# Prediction: a second barrier turns the ellipse back into a circle

A quantum particle on a line meets a thin (delta) barrier, and an exact transfer matrix $M$ converts the wave amplitudes on its left into those on its right. The strength $\beta$ is the barrier's coupling divided by the wave number $k$, with $\hbar=m=1$. In panels a to c, the dashed circle collects real pairs of left-hand amplitudes, and the green ellipse shows where $M$ sends them.

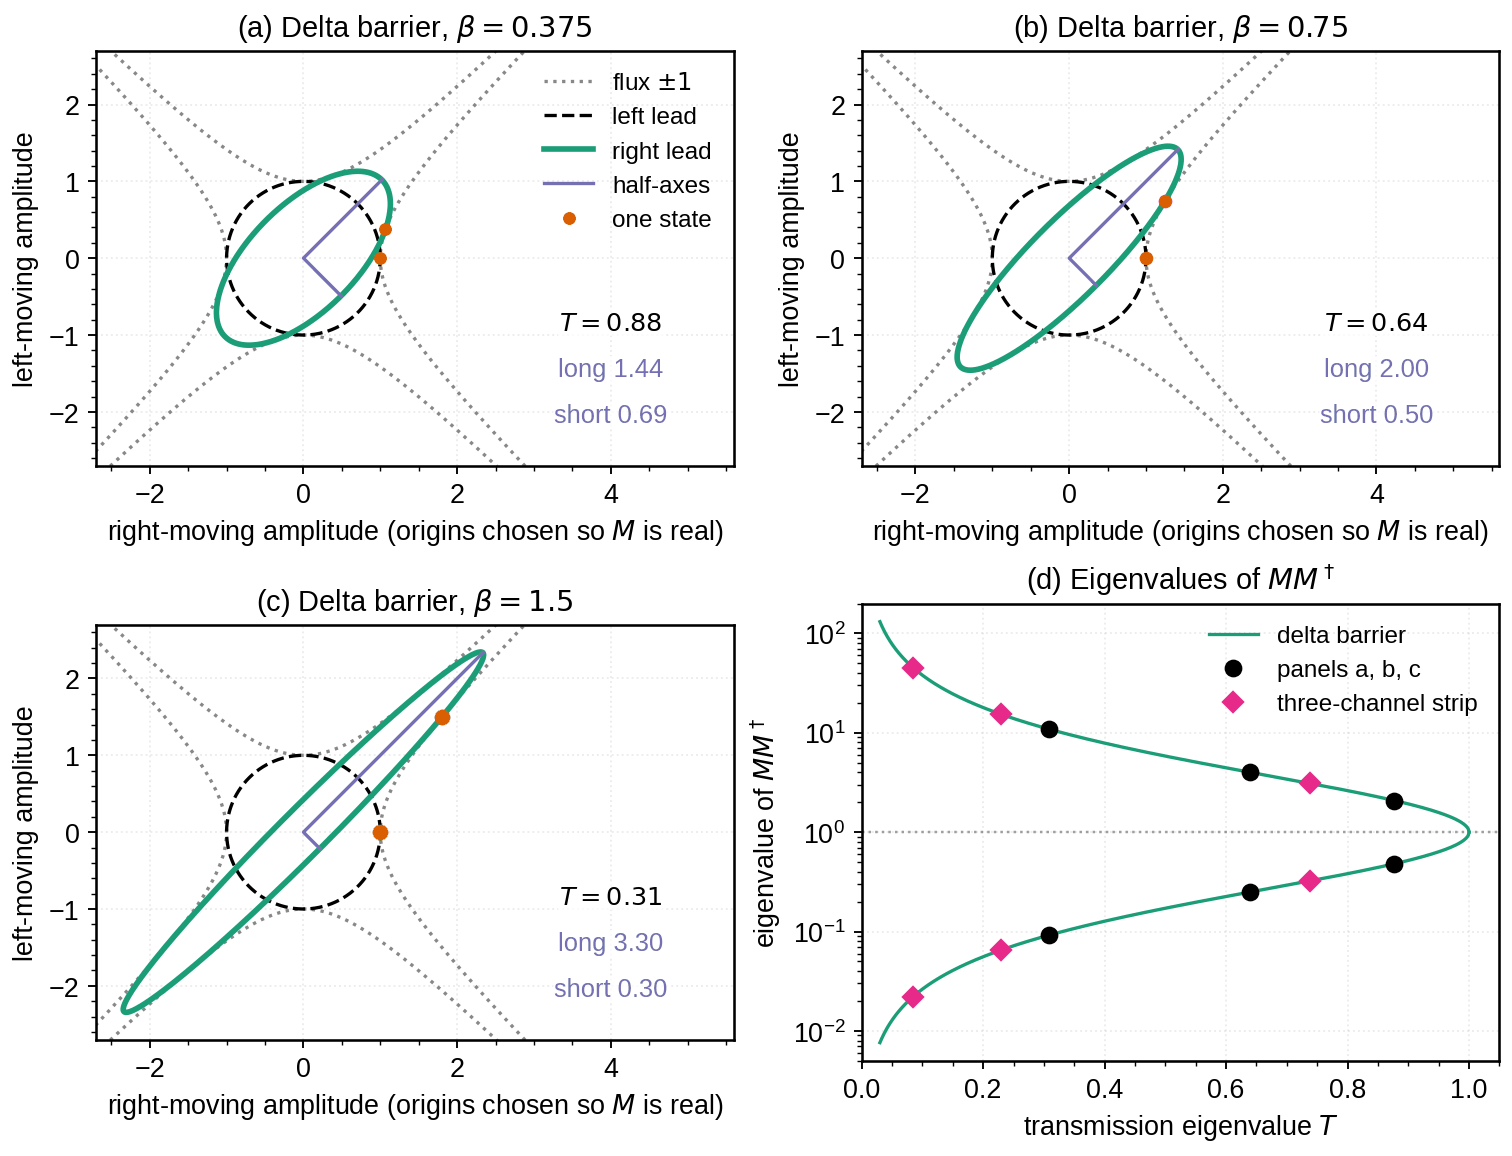

**The change:** place a second, identical barrier behind the one in panel b.

Start with the two half-axes there. The barrier stretches along the rising diagonal and shrinks along the falling one. The panels use shifted origins that make $M$ real, which removes the barrier's own transmission phase, $-\arctan\beta$. Between two barriers a distance $d$ apart, that phase must be put back: the right-moving amplitude gains $kd-\arctan\beta$ in all, and the left-moving one gains the opposite. Set this net phase to $\pi/2$. Apart from a factor common to both amplitudes, the left-moving one then simply changes sign. The shortest such spacing satisfies $kd=\pi/2+\arctan\beta=2.21$, about 0.35 of a wavelength.

On the page, this sign reversal is a reflection in the horizontal axis. It lays the long half-axis along the falling diagonal, exactly where the second barrier shrinks. The short one lands where it stretches. Multiply the two lengths printed in panel b to get the new length of either half-axis.

**Prediction 1.** After both barriers, the green curve lies on the dashed circle, and transmission is perfect. The upper orange dot gives a check: reflect it, apply the second barrier, and it returns to the lower dot. In panel d, the two black points for this case slide along the curve and merge at its tip.

This is the picture behind an abstract identity, $ZQZ=Q^{-1}$, where $Q=MM^\dagger$ and $Z$ reverses the left-moving amplitude. Reflection exchanges stretching and shrinking, so the eigenvalues of $Q$, which are the squared half-axes, come in reciprocal pairs. Resonant tunnelling uses the same exchange: the second barrier undoes the first.

**Prediction 2.** Reduce the spacing to $kd=\arctan\beta=0.64$, and the net phase vanishes, so there is no reflection. The second barrier now stretches what was already stretched, giving half-axes of 4 and 0.25. Since the transmission is $T=4/(\text{long}+\text{short})^2$,

$$T=\frac{4}{(4+0.25)^2}=0.22.$$

In panel d, the pair would sit almost on top of one of the magenta pairs. Those belong to a disordered three-channel strip, but the relation between $T$ and the eigenvalues is the same.

**Prediction 3.** Make the second barrier the stronger one of panel c, and no spacing restores the circle. With the reflection in place, the half-axes become $0.50\times3.30=1.65$ and $2.00\times0.30=0.60$, so $T$ peaks at about 0.79. A complete return to the circle needs two barriers that squeeze equally.